Velocity gap between Brillouin and megahertz sound in quartz

A longitudinal sound wave runs along the c axis of quartz. Its velocity is measured twice: by Brillouin scattering at f_B = 30 GHz and by ultrasound at f_M = 10 MHz. The phonon gas needs a time τ to follow the strain, so the crystal is stiffer at the higher frequency and the two velocities differ.

Question: how does this velocity gap respond, in sign and size, when one of the following is changed?

1. The Brillouin frequency is halved.
2. The ultrasonic frequency is raised tenfold.
3. The relaxation strength Δc is doubled at fixed τ.
4. The relaxation time τ is doubled at fixed Δc.
5. The relaxation time τ is doubled at fixed viscosity η.
6. The relaxation time τ is raised tenfold at fixed viscosity η.

The model

The strain ε is uniaxial along c. Piezoelectric coupling and heat flow are left out, and a single relaxation time describes the phonon populations. The stress is

σ = c₁ε + q, with dq/dt = Δc dε/dt − q/τ.

Here c₁ is the modulus when the populations stay in local equilibrium, and q is the extra stress while they lag behind the strain. Fields vary as exp(iωt), with ω = 2πf. The second equation then gives q = Δc iωτ/(1 + iωτ) ε, so the complex modulus C = σ/ε has the parts

C′ = c₁ + Δc ω²τ²/(1 + ω²τ²)
C″ = Δc ωτ/(1 + ω²τ²).

Two limits give the names. For ωτ ≪ 1 the populations follow the strain, C′ tends to c₁, and the wave is first sound with velocity v₁ = √(c₁/ρ), where ρ is the density. For ωτ ≫ 1 the populations cannot follow within a period, C′ tends to c₁ + Δc, and the wave is called zero sound, with velocity v₀ = √((c₁ + Δc)/ρ).

In the slow limit q tends to Δc τ dε/dt. This is a viscous stress η dε/dt with η = Δc τ, or Δc = η/τ. This relation separates changes 4 and 5: a longer τ at fixed η also means a smaller Δc.

From modulus to velocity and loss

Write Δ = Δc/c₁ and x = ωτ. The wave equation gives ρω² = Ck². Expanding k = ω√(ρ/C) to first order in Δ yields the phase velocity ω/Re k, and with it the relative shift from first sound:

S(ω) = (v − v₁)/v₁ = (Δ/2) x²/(1 + x²).

The loss is defined as Q⁻¹ = C″/C′. To the same order,

Q⁻¹(ω) = Δ x/(1 + x²).

Ultrasound is described by real ω and complex k, Brillouin scattering by real k and complex ω. Solving ρω² = Ck² either way gives the same S to first order in Δ.

As x grows from 0 to ∞, S rises from 0 to Δ/2. The loss peaks at x = 1, where its height is also Δ/2. Hence, to first order,

(v₀ − v₁)/v = Δc/(2ρv²) = peak Q⁻¹.

The left side is the full step between the two limits. At the loss peak itself, S has reached half of that step.

The equality can also be written without the expansion. The ratio C″/C′ is Δx/(1 + (1 + Δ)x²). It peaks at x = 1/√(1 + Δ) with height Δ/(2√(1 + Δ)). Since v₀/v₁ = √(1 + Δ), this height equals (v₀ − v₁)/v when v is the harmonic mean 2v₀v₁/(v₀ + v₁).

The starting point

The compiled value C₃₃ = 105.49 GPa for quartz at 298 K (Xie, 2023) is taken as c₁. The relaxation strength Δc = 0.4 GPa and the relaxation time τ = 2 ps are assumed, so the gaps below are results of the model. They give:

Δ = 0.00379
η = 8.00 × 10⁻⁴ Pa s
full step Δ/2 = 1896 parts per million
frequency of the loss peak, 1/(2πτ) = 79.6 GHz
ωτ at the Brillouin frequency, x_B = 0.377
ωτ at the ultrasonic frequency, x_M = 1.26 × 10⁻⁴

The Brillouin frequency lies below the loss peak, so the experiment sees part of the step. The measured gap is

G = S(ω_B) − S(ω_M) = 236 parts per million,

which is 12.4 percent of the full step. The ultrasonic term contributes 2.99 × 10⁻⁵ parts per million. It is so small beside the Brillouin term that the factors derived below leave it out, except in change 2, where it is the whole effect.

Prediction by reasoning

Change 1, half the Brillouin frequency. The populations have more time per period to follow, so the wave moves toward first sound and the gap shrinks. Far below the loss peak S grows as ω², which would give a factor 1/4. At finite x_B, S grows more slowly than ω², so the remaining gap is somewhat more than a quarter.

Change 2, ten times the ultrasonic frequency. The reference velocity rises, so the gap shrinks. Since x_M remains far below 1, the reference stays close to first sound and the change is tiny.

Change 3, twice the relaxation strength. The position on the curve is set by ωτ and does not move. The height of the curve doubles, and so does the gap.

Change 4, twice the relaxation time at fixed Δc. In S the time enters through the product ωτ, so a longer τ acts like a higher frequency. The gap grows, by a factor between 1 and 4.

Change 5, twice the relaxation time at fixed η. Two effects compete. The fraction x²/(1 + x²) grows, but the full step Δc = η/τ is halved. At this x_B the fraction more than doubles, which outweighs the halving. The gap therefore grows, to half the value it reaches in change 4.

Change 6, ten times the relaxation time at fixed η. The wave crosses the loss peak. Beyond it the fraction saturates, while the full step keeps falling as 1/τ. The gap first grows and then falls, and reasoning alone does not tell whether it ends above or below its starting value. This sign needs a calculation.

Calculation

Let x stand for x_B at the starting point. Dividing the new S by the old one gives the factor by which the gap changes.

Change 1: (1 + x²)/(4 + x²) = 0.276.

Change 2: the ultrasonic term grows from x_M² to 100x_M², in units of Δ/2 and to leading order in x_M². The relative change of the gap is −99x_M²(1 + x²)/x² = −1.26 × 10⁻⁵.

Change 3: the factor is 2.

Change 4: 4(1 + x²)/(1 + 4x²) = 2.91.

Changes 5 and 6: let τ grow by a factor s at fixed η. The fraction x²/(1 + x²) becomes s²x²/(1 + s²x²), and Δ becomes Δ/s. The gap changes by the factor

r(s) = s(1 + x²)/(1 + s²x²).

To find the sign, set r(s) = 1. This gives (s − 1)(sx² − 1) = 0, with the solutions s = 1 and s = 1/x². For x < 1 the gap is larger than at the start when s lies between these two values, and smaller when s exceeds 1/x². The largest gap occurs at s = 1/x, where the new ωτ equals 1.

Here 1/x² = 7.04. A doubling stays below this limit and gives r = 1.46, so the gap grows. A tenfold increase exceeds it and gives r = 0.751, so the gap shrinks. The same parameter, moved in the same direction, produces both signs.

The gap first grows and then shrinks as τ is lengthened at fixed η, and it falls back through its starting value at s = 1/x² = 7.04. The curve shows r(s) for a Brillouin frequency of 30 GHz and a starting relaxation time of 2 ps. A doubling lies on the part above the starting value, a tenfold increase on the part below it.

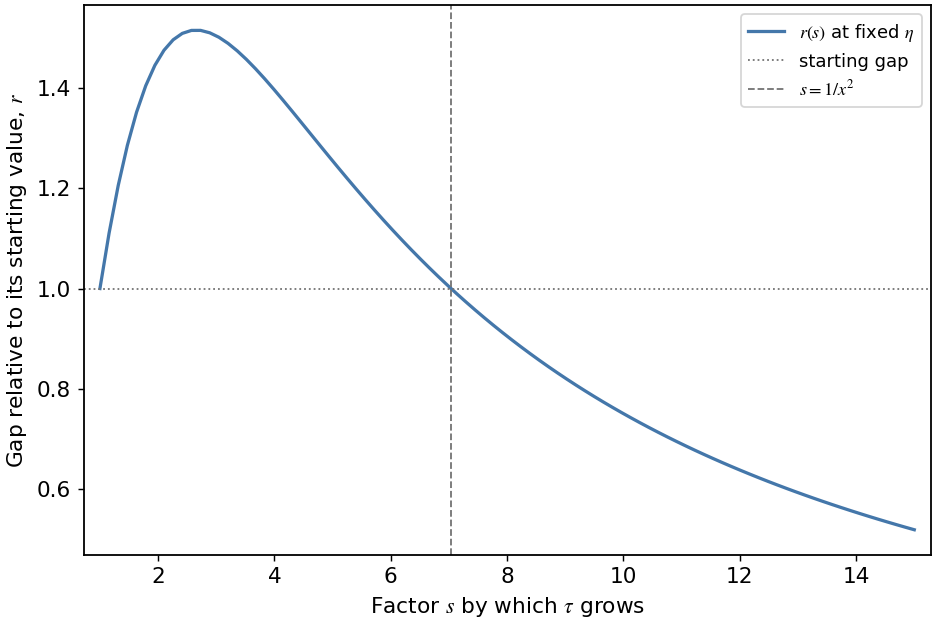

Results

The gap G is in parts per million. The loss is Q⁻¹ at the Brillouin frequency, also in parts per million.

Case | Gap G | Loss
Start | 236 | 1250
1. Half f_B | 65.1 | 690
2. Ten times f_M | 236 | 1250
3. Twice Δc, fixed τ | 472 | 2500
4. Twice τ, fixed Δc | 687 | 1820
5. Twice τ, fixed η | 344 | 911
6. Ten times τ, fixed η | 177 | 94.0

The complex wave equation, solved without the expansion in Δ, gives Brillouin velocity shifts that agree with the first-order ones within one percent in every case.

Telling the causes apart

A larger gap alone does not identify its cause: changes 3, 4 and 5 all produce one. The loss at the same frequency separates them. Dividing the two first-order formulas removes Δ:

S/Q⁻¹ = ωτ/2, or τ = 2S/(ωQ⁻¹).

In change 3 the gap and the loss double together, so their ratio stays fixed and τ has not changed. In changes 4 and 5 the ratio doubles, which reveals the doubled τ. These two differ in the loss itself. At fixed Δc the loss rises, because the wave moves closer to the loss peak. At fixed η the loss is (ηω/c₁)/(1 + x²), which falls as τ grows.

Once τ is known, the relaxation strength follows from Δc = c₁Q⁻¹(1 + x²)/x. Within the model, one velocity gap and one loss at the Brillouin frequency, together with c₁, therefore determine both τ and Δc, and their product gives η.